# Matsubara sums and the convergence factor

## Conventions and model

**On the symbols.** Let $\beta=1/k_BT$ with $T>0$. The fermionic frequencies are $\omega_n=(2n+1)\pi/\beta$ and the bosonic ones are $\Omega_m=2\pi m/\beta$, with integer $n$ and $m$. Both are energies, so the imaginary time $\tau$ is an inverse energy. For complex $z$,

$$f(z)=\frac{1}{e^{\beta z}+1},\qquad n_B(z)=\frac{1}{e^{\beta z}-1},$$

which obey $f(z)+f(-z)=1$ and $n_B(z)+n_B(-z)=-1$. Unless another cutoff is named, an infinite sum means the symmetric limit: $-N\le n\le N-1$ or $-N\le m\le N$, with $N\to\infty$.

**On the level.** A boron acceptor in silicon is modelled as a centre with $d$ neutral states of equal energy and one ionised state, which holds an extra electron of energy $E_A$. This energy and the chemical potential $\mu$ are measured upward from the valence-band edge. The grand-canonical weights of the ionised and the neutral centre are in the ratio $e^{-\beta(E_A-\mu)}:d$. At fixed $T$ this is the ratio for the filled and empty states of a single fermion level with grand-canonical Hamiltonian

$$K=\xi\,c^\dagger c,\qquad \xi=E_A-\mu+k_BT\ln d. \tag{1}$$

The Green's function below is that of this level, and its occupation $\nu=\langle c^\dagger c\rangle$ is the ionised fraction of the acceptors.

**On the parameters.** The temperature is 100 K. We assume $E_A$ = 45 meV, $d$ = 4, an acceptor density $N_A$ = 10¹⁶ cm⁻³ and an effective valence-band density of states $N_V$ = 2 × 10¹⁸ cm⁻³ at this temperature. All numerical results belong to this model. Charge neutrality, solved in the last section, gives $\xi$ = 3.43 meV, or $\beta\xi$ = 0.398.

**On the Green's function.** With $c(\tau)=e^{\tau K}c\,e^{-\tau K}=e^{-\xi\tau}c$ and the fermionic time ordering $T_\tau$,

$$G(\tau)=-\langle T_\tau\, c(\tau)c^\dagger(0)\rangle=\begin{cases}-(1-\nu)\,e^{-\xi\tau}, & 0<\tau<\beta,\\ \nu\,e^{-\xi\tau}, & -\beta<\tau<0.\end{cases} \tag{2}$$

Cyclicity of the trace gives $G(\beta^-)=-G(0^-)$. Together with $e^{i\omega_n\beta}=-1$ this yields

$$G(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}G(\tau)=\frac{G(0^-)-G(0^+)}{i\omega_n-\xi}=\frac{1}{i\omega_n-\xi}. \tag{3}$$

The coefficient of the $1/z$ tail is therefore the jump of $G$ at $\tau=0$, which equals the anticommutator $\{c,c^\dagger\}=1$. The inverse series is $G(\tau)=\beta^{-1}\sum_n e^{-i\omega_n\tau}G(i\omega_n)$ for $0<|\tau|<\beta$.

## A wrong attempt

**This calculation is wrong, and so is its answer.** It sets out to recover $\nu$ from (3). By (2), the occupation is the value of $G$ just below $\tau=0$:

$$\nu=G(0^-)=\lim_{\eta\to0^+}\frac1\beta\sum_n\frac{e^{i\omega_n\eta}}{i\omega_n-\xi}. \tag{W1}$$

Each exponential tends to 1, so the attempt replaces it by 1:

$$\nu_{\rm wrong}=\frac1\beta\sum_n\frac{1}{i\omega_n-\xi}. \tag{W2}$$

Pairing $\omega_n$ with $\omega_{-n-1}=-\omega_n$ cancels the imaginary parts and leaves a convergent series:

$$\nu_{\rm wrong}=-\sum_{n=0}^\infty\frac{2\beta\xi}{(2n+1)^2\pi^2+(\beta\xi)^2}. \tag{W3}$$

The partial-fraction expansion $\tanh(x/2)=\sum_{n\ge0}4x/[(2n+1)^2\pi^2+x^2]$ turns this into

$$\nu_{\rm wrong}=-\frac12\tanh\frac{\beta\xi}{2}=f(\xi)-\frac12. \tag{W4}$$

For the model acceptor the attempt returns an occupation of −0.0982.

## The symptom

**On the sign.** The operator $c^\dagger c$ has eigenvalues 0 and 1, so its average lies between them. The result (W4) is negative for every $\xi>0$. It also tends to $1/2$ as $\xi\to-\infty$, where the level must be full. The trace over the two states of (1) gives directly $\nu=e^{-\beta\xi}/(1+e^{-\beta\xi})=f(\xi)$, so the attempt is low by $1/2$ at every $\xi$ and $T$.

**On the anticommutator.** Dropping the exponential from the series for $G(0^+)$ produces the same sum (W2). The attempt thus assigns $\langle cc^\dagger\rangle=-G(0^+)=1/2-f(\xi)$, and with it $\langle c^\dagger c\rangle+\langle cc^\dagger\rangle=0$ instead of 1. This check needs no knowledge of the correct occupation.

**On the cutoff.** The moduli of the terms in (W2) fall as $1/|n|$, so the series does not converge absolutely. Raising the upper limit from $N-1$ to $2N-1$, with the lower limit kept at $-N$, changes its value by

$$-\frac{i}{\pi}\lim_{N\to\infty}\sum_{n=N}^{2N-1}\frac{1}{2n+1}=-\frac{i\ln2}{2\pi}.$$

The supposed occupation depends on how the frequencies are cut off and can even be made complex.

## The faulty line

**At (W2).** Line (W1) is correct, and (W3) and (W4) evaluate the symmetric sum correctly. The fault is the step from (W1) to (W2), which exchanges the limit $\eta\to0^+$ with the infinite sum. To isolate the loss, split off the tail:

$$\frac{1}{i\omega_n-\xi}=\frac{1}{i\omega_n}+\frac{\xi}{i\omega_n(i\omega_n-\xi)}. \tag{4}$$

The second term is bounded in modulus by $|\xi|/\omega_n^2$, which is summable. Dominated convergence therefore allows $\eta$ to be set to zero in that part. The first term gives the Fourier series of a square wave:

$$\frac1\beta\sum_n\frac{e^{i\omega_n\eta}}{i\omega_n}=\frac2\pi\sum_{n=0}^\infty\frac{\sin[(2n+1)\pi\eta/\beta]}{2n+1}=\begin{cases}1/2, & 0<\eta<\beta,\\ 0, & \eta=0,\\ -1/2, & -\beta<\eta<0.\end{cases} \tag{5}$$

Line (W1) requires the limit $1/2$ from the right, whereas (W2) takes the value 0 at the jump. The same follows from Dirichlet's theorem: at a jump of a piecewise smooth function, the symmetric Fourier sum converges to the midpoint, here $[G(0^-)+G(0^+)]/2=\nu-1/2$.

**On where the half resides.** Keep $N$ terms of the sine series in (5), and let $N\to\infty$ and $\eta\to0^+$ with $s=2\pi N\eta/\beta$ fixed. The series becomes a Riemann sum in $u=\omega_n\eta$ and tends to

$$\frac1\pi\int_0^s\frac{\sin u}{u}\,du.$$

This vanishes as $s\to0$ and tends to $1/2$ as $s\to\infty$. Since $s$ is the cutoff frequency times $\eta$, the missing half is built up by frequencies of order $1/\eta$. These move beyond any fixed cutoff as $\eta\to0^+$, so the cutoff has to be removed first.

The plot below shows the sum in (W1), cut off at $-N\le n\le N-1$, against $\eta/\beta$ for $N$ = 1, 4 and 16 at $\beta\xi$ = 0.398, together with the exact $G(-\eta)$ from (2). The exact function tends to $\nu$ = 0.402 as $\eta\to0^+$, but every truncated sum is continuous and crosses $\eta=0$ near the midpoint of the jump, $\nu_{\rm wrong}$ = −0.0982. Raising $N$ narrows the rise to a width of order $\beta/N$ without bringing the value at $\eta=0$ any closer to $\nu$.

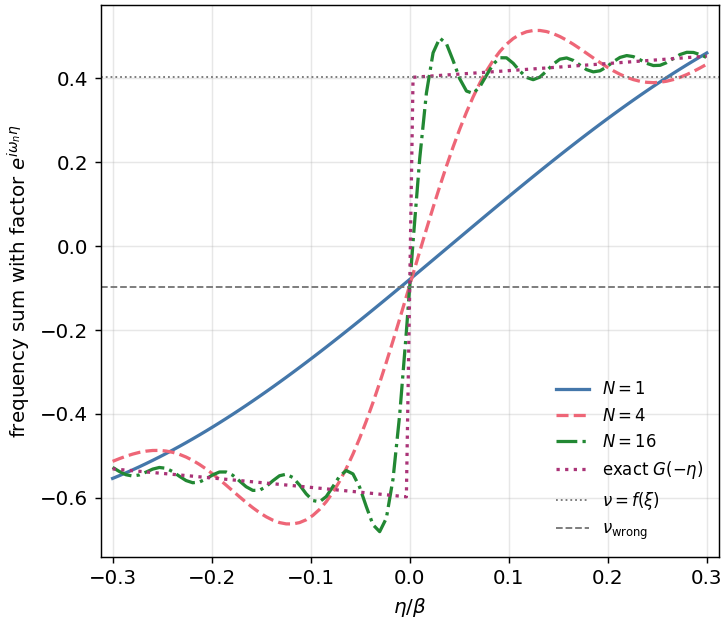

## The mended derivation

**On the contour.** At $z=i\omega_n$ the denominator of $f$ has derivative $\beta e^{i\omega_n\beta}=-\beta$, so $f$ has a simple pole with residue $-1/\beta$. Let $g$ be meromorphic with finitely many poles $z_j$, none at a point $i\omega_n$. Take the counterclockwise circle of radius $R_N=2\pi N/\beta$, large enough to enclose all $z_j$. The residue theorem gives

$$\frac1\beta\sum_{n=-N}^{N-1}g(i\omega_n)=\sum_j\operatorname{Res}_{z_j}[g f]-A_N,\qquad A_N=\oint_{|z|=R_N}\frac{dz}{2\pi i}\,g(z)f(z). \tag{6}$$

These circles stay at least $\pi/\beta$ away from the poles of $f$. As $f$ is periodic in $\operatorname{Im}z$ and tends to 0 or 1 for $\operatorname{Re}z\to\pm\infty$, it obeys $|f|\le C$ on all of them, with $C$ independent of $N$.

**On the condition behind the rule.** If $A_N\to0$, equation (6) becomes

$$\frac1\beta\sum_n g(i\omega_n)=\sum_j\operatorname{Res}_{z_j}[g f]. \tag{7}$$

A simple pole contributes $f(z_j)\operatorname{Res}_{z_j}g$. A higher pole brings in derivatives of $f$; for example, $g=(z-\xi)^{-2}$ gives $f'(\xi)$. Decay as $g=O(|z|^{-2})$ is sufficient for (7), because then $A_N=O(1/R_N)$.

**On the circle for a $1/z$ tail.** Suppose $g=a/z+O(|z|^{-2})$, and put $z=R_Ne^{i\theta}$. Opposite points of the circle satisfy $f(z)+f(-z)=1$, so the angular mean of $f$ is $1/2$ and

$$\lim_{N\to\infty}A_N=\lim_{N\to\infty}\frac{a}{2\pi}\int_0^{2\pi}f(R_Ne^{i\theta})\,d\theta=\frac a2. \tag{8}$$

For $g=1/(z-\xi)$, equations (6) and (8) give $f(\xi)-1/2$, in agreement with (W4).

**On dropping the circle as well.** Applying (7) to the bare $1/(z-\xi)$ returns $f(\xi)$, because the omitted factor and the omitted circle are two errors that cancel. The kernel $f(z)-b$, with any constant $b$, has the same poles and residues as $f$, and the same reasoning would then return $f(\xi)-b$. Its circle contributes $1/2-b$, and subtracting this restores $f(\xi)-1/2$ for every $b$.

**On what the factor does.** Now take $g=e^{z\eta}/(z-\xi)$ with $0<\eta<\beta$. On the left half of the circle, $|e^{z\eta}f(z)|\le Ce^{-\eta|\operatorname{Re}z|}$. On the right half, the identity $f(z)=e^{-\beta z}f(-z)$ gives $|e^{z\eta}f(z)|\le Ce^{-(\beta-\eta)\operatorname{Re}z}$. The convergence factor thus damps the left half and the Fermi function damps the right. With $\kappa=\min(\eta,\beta-\eta)$ and $R_N\ge2|\xi|$, so that $|z/(z-\xi)|\le2$,

$$|A_N|\le\frac{C}{\pi}\int_0^{2\pi}e^{-\kappa R_N|\cos\theta|}\,d\theta\le\frac{2C}{\kappa R_N}\to0.$$

The second inequality uses $|\cos\theta|\ge2\varphi/\pi$, where $\varphi\le\pi/2$ is the angle to the imaginary axis. Rule (7) now applies:

$$\frac1\beta\sum_n\frac{e^{i\omega_n\eta}}{i\omega_n-\xi}=f(\xi)\,e^{\xi\eta}. \tag{9}$$

Taking $\eta\to0^+$ after the sum gives the mended result, $\nu=f(\xi)$.

**On the opposite factor.** For $g=e^{-z\eta}/(z-\xi)$ the product $gf$ grows in the left half-plane. The kernel $f(z)-1=-f(-z)$ has the same poles and residues as $f$ but decays on the left, so the preceding bound holds with left and right exchanged. Hence, for $0<\eta<\beta$,

$$\frac1\beta\sum_n\frac{e^{-i\omega_n\eta}}{i\omega_n-\xi}=[f(\xi)-1]\,e^{-\xi\eta}. \tag{10}$$

Equations (9) and (10) reproduce the two branches of (2), and their limits differ by 1, as the anticommutator requires.

**On bosons.** The function $n_B$ has residue $+1/\beta$ at $i\Omega_m$. Use circles of radius $(2N+1)\pi/\beta$, and let $g$ have no pole at any $i\Omega_m$, including zero. When the circle integral vanishes,

$$\frac1\beta\sum_m g(i\Omega_m)=-\sum_j\operatorname{Res}_{z_j}[g\,n_B].$$

For a tail $a/z$ the circle adds $-a/2$ to the right side, since the angular mean of $n_B$ is $-1/2$. The factor $e^{z\eta}$ removes this term because $n_B(z)=-e^{-\beta z}n_B(-z)$ decays on the right, and the factor $e^{-z\eta}$ does so with the kernel $n_B+1$. With $z$ running over $i\omega_n$ or $i\Omega_m$, the sums including the prefactor $1/\beta$ are:

| Factor, with $\eta\to0^+$ taken last | Fermions, $1/(z-\xi)$ | Bosons, $1/(z-\epsilon)$, $\epsilon>0$ |
|---|---|---|
| $e^{z\eta}$ | $f(\xi)$ | $-n_B(\epsilon)$ |
| none, symmetric sum | $f(\xi)-1/2$ | $-n_B(\epsilon)-1/2$ |
| $e^{-z\eta}$ | $f(\xi)-1$ | $-n_B(\epsilon)-1$ |

## The size of the error

**On the chemical potential.** The model has no donors and no conduction electrons, and its holes obey Boltzmann statistics, $p=N_Ve^{-\beta\mu}$. Define

$$y=\frac{p}{N_A},\qquad r=\frac{N_V}{d\,N_A}\,e^{-\beta E_A}.$$

Equation (1) gives $e^{\beta\xi}=y/r$, so $f(\xi)=r/(r+y)$. Neutrality, $p=N_A\nu$, then reads $y^2+ry-r=0$, with the positive root

$$y=\tfrac12\left(\sqrt{r^2+4r}-r\right).$$

Here $r$ = 0.270 and $\nu=y$ = 0.402. The chemical potential $\mu=k_BT\ln(N_V/p)$ is 53.5 meV, which gives the value of $\xi$ used above.

**At the correct chemical potential.** The attempt gives −0.0982 in place of 0.402. The deficit of $1/2$ is 124% of the true occupation and amounts to 5.00 × 10¹⁵ cm⁻³ of ionised acceptors. The opposite factor (10) would give −0.598, which is minus the neutral fraction.

**On adding more frequencies.** Let $S_N$ be the sum (W2) cut off at $-N\le n\le N-1$. By (4) and (5), $\nu=1/2+\lim S_N$. For $\xi>0$ and $N\ge1$, the terms omitted from (W3) are bounded with $(2n+1)^2>4n(n+1)$. The bounding series telescopes, giving

$$0<S_N+\tfrac12-f(\xi)<\frac{\beta\xi}{2\pi^2N}.$$

| $N$ | $S_N$ | $S_N+1/2$ | Bound on the error of $S_N+1/2$ |
|---|---|---|---|
| 1 | -0.0794 | 0.4206 | 0.0202 |
| 4 | -0.0932 | 0.4068 | 0.0050 |
| 16 | -0.0970 | 0.4030 | 0.0013 |
| $\infty$ | -0.0982 | 0.4018 | 0 |

The bare sum converges steadily to the wrong value, so a convergence test in $N$ does not reveal the slip. Adding the half from (5) repairs it.

**When the wrong occupation also fixes $\mu$.** Inserting (W4) into the neutrality condition gives $y_w=r/(r+y_w)-1/2$, whose positive root is

$$y_w=\tfrac12\left[\sqrt{\left(r+\tfrac12\right)^2+2r}-\left(r+\tfrac12\right)\right].$$

| Quantity | With the factor | Factor dropped |
|---|---|---|
| Ionised fraction | 0.402 | 0.147 |
| Hole density (cm⁻³) | 4.02 × 10¹⁵ | 1.47 × 10¹⁵ |
| $\mu$ (meV) | 53.5 | 62.2 |

The hole density is too low by a factor of 2.73, and $\mu$ is too high by $k_BT\ln(y/y_w)$ = 8.66 meV. The negative occupation has disappeared, because neutrality moves $\mu$ until (W4) matches a positive hole density. The dilute limit still exposes the error: as $N_A\to0$ at fixed $T$, $r\to\infty$ and $y\to1$, whereas $y_w\to1/2$.